# Two floor doses, two unknowns: N₂⁺ ions in silicon nitride gaps

**Lecturer:** Two long silicon nitride gaps with vertical walls and equal widths $w$ face the same plasma for the same time. Their aspect ratios $A=L/w$, with $L$ the depth, are $A_1=5$ and $A_2=$ 15. The N₂⁺ ions have an energy of vertical motion $E=$ 20 eV. A detector counts the ions that reach the floor directly, as a dose averaged over the floor. These readings are made up for the exercise and rounded as data are:

| Gap | Aspect ratio | Floor dose (ions nm$^{-2}$) | Standard error (ions nm$^{-2}$) |
|---|---|---|---|
| 1 | 5 | 48.7 | 0.3 |
| 2 | 15 | 25.8 | 0.3 |

The two errors are independent. Find the dose $N_0$ that enters each opening and the width $\sigma$ of the ions' angular spread.

**Student:** Define $\sigma$ first.

**Lecturer:** For the ions crossing the opening, the ratio $v_x/v_z$ of lateral velocity (across the gap) to vertical velocity is Gaussian, with mean zero and standard deviation $\sigma$. Ions enter uniformly across the width and fly straight, and a wall hit ends the flight.

**Student:** Then gap 1 should be enough. One reading, one spread.

**Lecturer:** The floor and the opening have equal areas, so the reading is $N_1=N_0T_1$, where $T_1$ is the fraction that arrives. A larger $N_0$ with a smaller $T_1$ gives the same reading. You need the second gap, and you need $T$.

## The transmitted fraction

**Student:** An ion with velocity ratio $\sigma s$ shifts sideways by $\sigma |s| L$ on its way down. It misses the wall if it entered outside a strip of that width next to the wall it is heading for. So the fraction that survives is $1-\sigma|s|L/w$, or zero if that is negative.

**Lecturer:** Write $b=w/(\sigma L)=1/(\sigma A)$ and $c=\sqrt{2/\pi}$. The density of $|s|$ is $c\,e^{-s^2/2}$ for $s\ge 0$, so

$$T(b)=c\int_0^b e^{-s^2/2}\left(1-\frac{s}{b}\right)ds=\operatorname{erf}\!\left(\frac{b}{\sqrt2}\right)-\frac{c}{b}\left(1-e^{-b^2/2}\right).$$

The remaining fraction $1-T$ strikes the sidewalls.

**Student:** For large $b$ that is $1-c/b=1-c\sigma A$. The dose is then a straight line in $A$, and two points fix a line. Why do more?

**Lecturer:** Check what the line leaves out. Extending the integral to infinity gives exactly $1-c/b$, so

$$T(b)-\left(1-\frac{c}{b}\right)=c\int_b^\infty e^{-s^2/2}\left(\frac{s}{b}-1\right)ds>0.$$

Your line gives the ions with $s>b$ a negative weight, although they contribute nothing to the floor. We can put numbers on this once we have $\sigma$.

## Is there a single answer?

**Lecturer:** Divide the readings to remove $N_0$. With $b$ now belonging to gap 1, gap 2 has $b/3$, and

$$q=\frac{N_2}{N_1}=\frac{T(b/3)}{T(b)}.$$

**Student:** That can't be inverted in closed form. A numerical solver may find one root and miss another.

**Lecturer:** Then let us prove that there is one root. Differentiate the integral for $T$. The integrand vanishes at $s=b$, so the upper limit contributes nothing:

$$b\,\frac{dT}{db}=\frac{c}{b}\left(1-e^{-b^2/2}\right).$$

Now put $s=bt$ and let $\langle\cdot\rangle$ be the average over $0\le t\le1$ with weight $e^{-b^2t^2/2}$. With $m=\langle t\rangle$,

$$T=\operatorname{erf}\!\left(\frac{b}{\sqrt2}\right)(1-m),\qquad b\,\frac{dT}{db}=\operatorname{erf}\!\left(\frac{b}{\sqrt2}\right)m.$$

The logarithmic slope is therefore

$$g(b)=\frac{d\ln T}{d\ln b}=\frac{m}{1-m}.$$

**Student:** And how does $m$ change with $b$?

**Lecturer:** Differentiating the weight gives

$$\frac{dm}{db}=-b\left(\langle t^3\rangle-\langle t\rangle\langle t^2\rangle\right)<0.$$

The bracket is the covariance of $t$ and $t^2$, which is positive because both increase with $t$. So $m$ and $g$ fall as $b$ grows, and

$$\frac{d\ln q}{d\ln b}=g(b/3)-g(b)>0.$$

**Student:** So $q$ rises steadily. For small $b$, $T\to b/\sqrt{2\pi}$ and $q\to1/3$. For large $b$, $q\to1$. Any ratio between these limits has one root.

**Lecturer:** Ours is $q=$ 0.530, which lies between them. The root is $b=$ 3.34, and then

- $\sigma=1/(A_1b)=$ 0.0599,
- $T_1=$ 0.761 and $T_2=$ 0.403,
- $N_0=N_1/T_1=$ 64.0 ions nm$^{-2}$.

**Student:** And my line?

**Lecturer:** It gives

$$\sigma_{\text{line}}=\frac{N_1-N_2}{c\,(A_2N_1-A_1N_2)},$$

which is 0.0477. The part of $T$ that it drops is 6.6 × 10⁻⁵ in gap 1 but 0.12 in gap 2. The deep gap spoils it.

The aspect ratio $A$ is varied in this plot of the floor dose, with $N_0=$ 64.0 ions nm$^{-2}$ and $\sigma=$ 0.0599 held fixed for both curves. The full result passes through both readings. The straight line for the same $N_0$ and $\sigma$ is indistinguishable from it at gap 1 but runs clearly below the reading at gap 2.

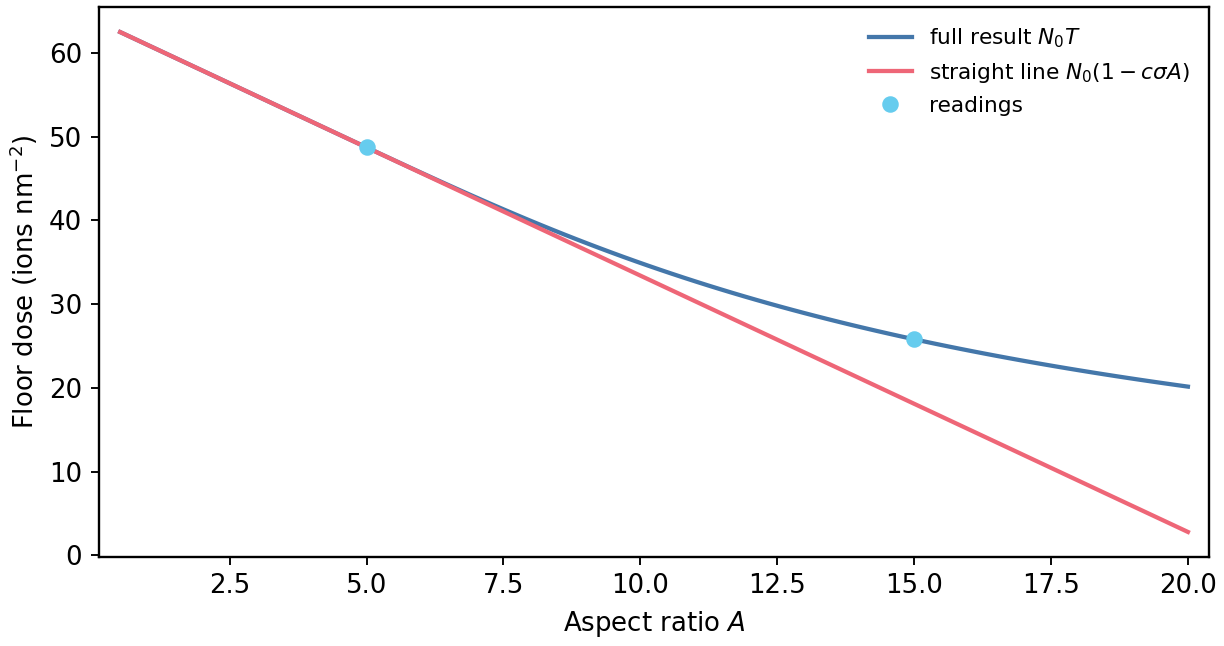

## How the errors carry through

**Student:** Perhaps the difference is within the noise.

**Lecturer:** Let $\epsilon_i=\delta N_i/N_i$ be the relative errors of the readings, and write $g_1=g(b)$, $g_2=g(b/3)$ and $D=g_2-g_1$. To first order, $\epsilon_2-\epsilon_1=D\,\delta\ln b$. Since $\sigma\propto1/b$,

$$\frac{\delta\sigma}{\sigma}=\frac{\epsilon_1-\epsilon_2}{D}.$$

**Student:** For the dose I'd use the error of $N_1$ alone, since $N_0=N_1/T_1$.

**Lecturer:** $T_1$ was inferred too, and it moves with the readings:

$$\frac{\delta N_0}{N_0}=\epsilon_1-g_1\,\delta\ln b=\epsilon_1+g_1\frac{\epsilon_1-\epsilon_2}{D}=\frac{g_2\epsilon_1-g_1\epsilon_2}{D}.$$

With independent relative standard errors $r_1$ and $r_2$, the variances add:

$$\frac{s_\sigma}{\sigma}=\frac{\sqrt{r_1^2+r_2^2}}{D},\qquad \frac{s_{N_0}}{N_0}=\frac{\sqrt{g_2^2r_1^2+g_1^2r_2^2}}{D}.$$

Here $g_1=$ 0.313, $g_2=$ 0.821 and $D=$ 0.508. The readings have relative errors of 0.62 % and 1.2 %. They become 2.6 % in $\sigma$ and 1.2 % in $N_0$.

**Student:** So my line misses $\sigma$ by 7.9 standard errors. That isn't noise. Are the errors of $\sigma$ and $N_0$ at least independent?

**Lecturer:** No. Multiply the two error formulas and average. The relative covariance is

$$\frac{g_2r_1^2+g_1r_2^2}{D^2}>0.$$

If $\sigma$ comes out too large, $N_0$ tends to come out too large with it: more assumed wall loss calls for more incoming ions.

## What the spread says about the ions

**Student:** Can I turn $\sigma$ into an energy without knowing the ion mass?

**Lecturer:** Yes, if every ion has the same vertical energy $E=Mv_z^2/2$, where $M$ is its mass. The mean energy of motion across the gap is

$$K_x=\tfrac12M\langle v_x^2\rangle=\tfrac12M\sigma^2v_z^2=E\sigma^2.$$

The mass cancels. With $E$ taken as free of error, the relative error of $K_x$ is twice that of $\sigma$.

**Student:** And the sidewall fraction in gap 1 is $1-T_1$. Its error is $T_1g_1s_\sigma/\sigma$, because $\delta T_1=T_1g_1\,\delta\ln b$.

**Lecturer:** That completes the table:

| Inferred quantity | Value | Standard error |
|---|---|---|
| Spread $\sigma$ | 0.0599 | 0.0016 |
| Entering dose $N_0$ (ions nm$^{-2}$) | 64.0 | 0.8 |
| Mean lateral energy $K_x$ (meV) | 71.8 | 3.7 |
| Sidewall fraction at aspect ratio 5 | 0.239 | 0.006 |